\paragraph{Premises for a wrong attempt and its repair.}
A mass $m$ crosses a one-dimensional Eckart barrier of height $V_1$ above the reactants and $V_2$ above the products, with curvature $-m\omega^2$ at the top. Measure $E$ from the reactant asymptote. Put $\Delta=V_1-V_2\ge0$, $\beta=1/k_BT$, $\alpha_i=2\pi V_i/\hbar\omega$, $\xi=E/V_1$ and $s=\alpha_1^{-1/2}+\alpha_2^{-1/2}$, with $\alpha_1\alpha_2>\pi^2/4$. The transmission probability and tunnelling factor are
\begin{equation}\label{eq:P}
P=\frac{\cosh(A+B)-\cosh(A-B)}{\cosh(A+B)+\cosh D},\qquad
\kappa=\beta\int P\,e^{-\beta(E-V_1)}\,dE,
\end{equation}
integrated over energies where $A$ and $B$ are real, with
\begin{equation}\label{eq:AD}
A=\frac{2\sqrt{\alpha_1\xi}}{s},\qquad D=2\sqrt{\alpha_1\alpha_2-\pi^2/4}.
\end{equation}
Model $\mathrm{H+CH_4\to H_2+CH_3}$ by the assumed values $V_1$ = 0.6 eV, $V_2$ = 0.5 eV and $\hbar\omega$ = 0.18 eV.

\paragraph{The wrong attempt.}
Copy the misprinted expression
\begin{equation}\label{eq:wrong}
B_{\mathrm w}=\frac{2\sqrt{(1+\xi)\alpha_1-\alpha_2}}{s}\qquad\text{(wrong)}.
\end{equation}
At 300 K it gives the wrong forward factor $\kappa_{\mathrm w}^{\mathrm f}$ = 646. Exchanging indices 1 and 2, with energy measured from the products, gives the wrong reverse factor $\kappa_{\mathrm w}^{\mathrm r}$ = 0.282.

\paragraph{The symptom.}
For a real potential, flux conservation and time reversal make $P$ the same from either side at equal total energy. The weight in $\kappa$ depends on the energy relative to the common barrier top. Forward and reverse factors must therefore be equal; the attempt violates detailed balance.

\paragraph{The faulty line.}
The radicand in \eqref{eq:wrong} equals $2\pi(E+\Delta)/\hbar\omega$, whereas the products' kinetic energy is $E-\Delta$. The reaction energy has the wrong sign.

\paragraph{Mending: the three-parameter fit.}
Write the Eckart potential as
\begin{equation}
V=\Delta z+bz(1-z),\qquad z=\frac{1}{1+e^{-x/L}}.
\end{equation}
Choosing $b=(\sqrt{V_1}+\sqrt{V_2})^2$ places a maximum of height $V_1$ at $z=\sqrt{V_1/b}$. Its curvature is $-2V_1V_2/bL^2$, so $L=\sqrt{2V_1V_2/mb}\,/\omega$.

\paragraph{Mending: the scattering solution.}
For $E>\Delta$ define
\begin{equation}
p=\frac{L\sqrt{2mE}}{\hbar},\quad q=\frac{L\sqrt{2m(E-\Delta)}}{\hbar},\quad
\delta^2=\frac{2mbL^2}{\hbar^2}-\frac14.
\end{equation}
The Schr\"odinger equation becomes hypergeometric in $z$. The solution tending to $e^{iqx/L}$ on the product side is
\begin{equation}
\psi=z^{ip}(1-z)^{-iq}\,{}_2F_1(a_+,a_-;1-2iq;1-z),
\end{equation}
with $a_\pm=\tfrac12+i(p-q\pm\delta)$. As $z\to0$, Gauss's connection formula gives the incident wave $e^{ipx/L}$ the amplitude
\begin{equation}
C=\frac{\Gamma(1-2iq)\,\Gamma(-2ip)}{\Gamma(\tfrac12-i(p+q+\delta))\,\Gamma(\tfrac12-i(p+q-\delta))}.
\end{equation}
The gamma-function reflection formula turns the flux ratio $P=q/(p|C|^2)$ into \eqref{eq:P}, with $A=2\pi p$, $B=2\pi q$ and $D=2\pi\delta$. Inserting $L$ yields \eqref{eq:AD} and
\begin{equation}
\boxed{B=\frac{2\sqrt{(\xi-1)\alpha_1+\alpha_2}}{s}}.
\end{equation}
Now $P$ vanishes at the threshold $E=\Delta$. Reversing the reaction exchanges $A$ and $B$, leaving $P$ unchanged. The model gives $\kappa$ = 13.5 forward and 13.5 in reverse.

\paragraph{The size of the error.}
The pair $(A,B_{\mathrm w})$ at $E$ equals the correct pair $(B,A)$ at $E+\Delta$, so $P_{\mathrm w}(E)=P(E+\Delta)$. In reverse, at product kinetic energy $E'\ge\Delta$, the misprint gives $P(E')$, weighted by $e^{-\beta(E'-V_2)}$. Substitution into the integral yields
\begin{equation}
\kappa_{\mathrm w}^{\mathrm f}=e^{\beta\Delta}\kappa,\qquad
\kappa_{\mathrm w}^{\mathrm r}=e^{-\beta\Delta}\kappa.
\end{equation}
The model's forward rate is too large, and its reverse rate too small, by a factor of 47.9 at 300 K and 3.19 at 1000 K. For $\Delta=0$ the factor is 1, so a test on a symmetric barrier cannot expose the misprint.

The energy shift behind the factors $e^{\pm\beta\Delta}$ appears when the transmission probabilities are plotted against the same total energy $E$, here for $V_1$ = 0.6 eV, $V_2$ = 0.5 eV and $\hbar\omega$ = 0.18 eV. The correct $P$ is one curve for both directions and rises from near 0 to near 1 around the barrier top. The misprint keeps its shape but moves it by $\Delta$ = 0.1 eV, to lower energy in the forward direction and to higher energy in reverse.

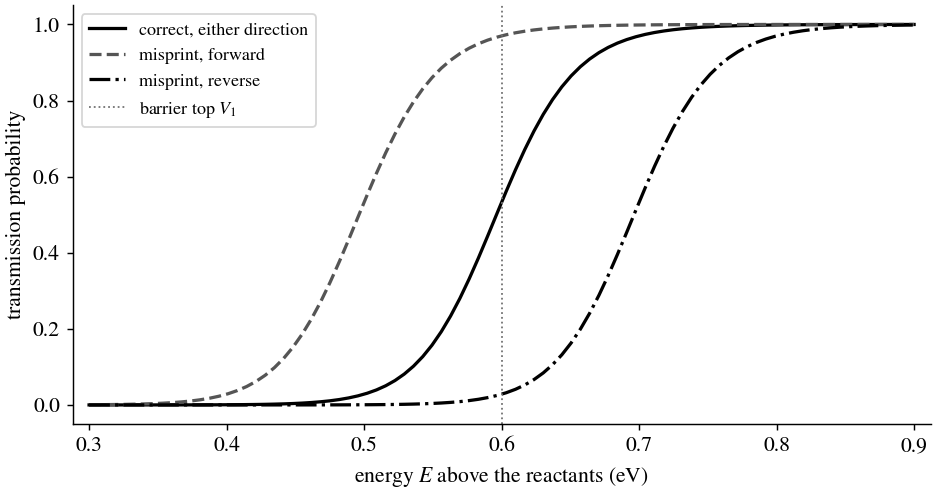

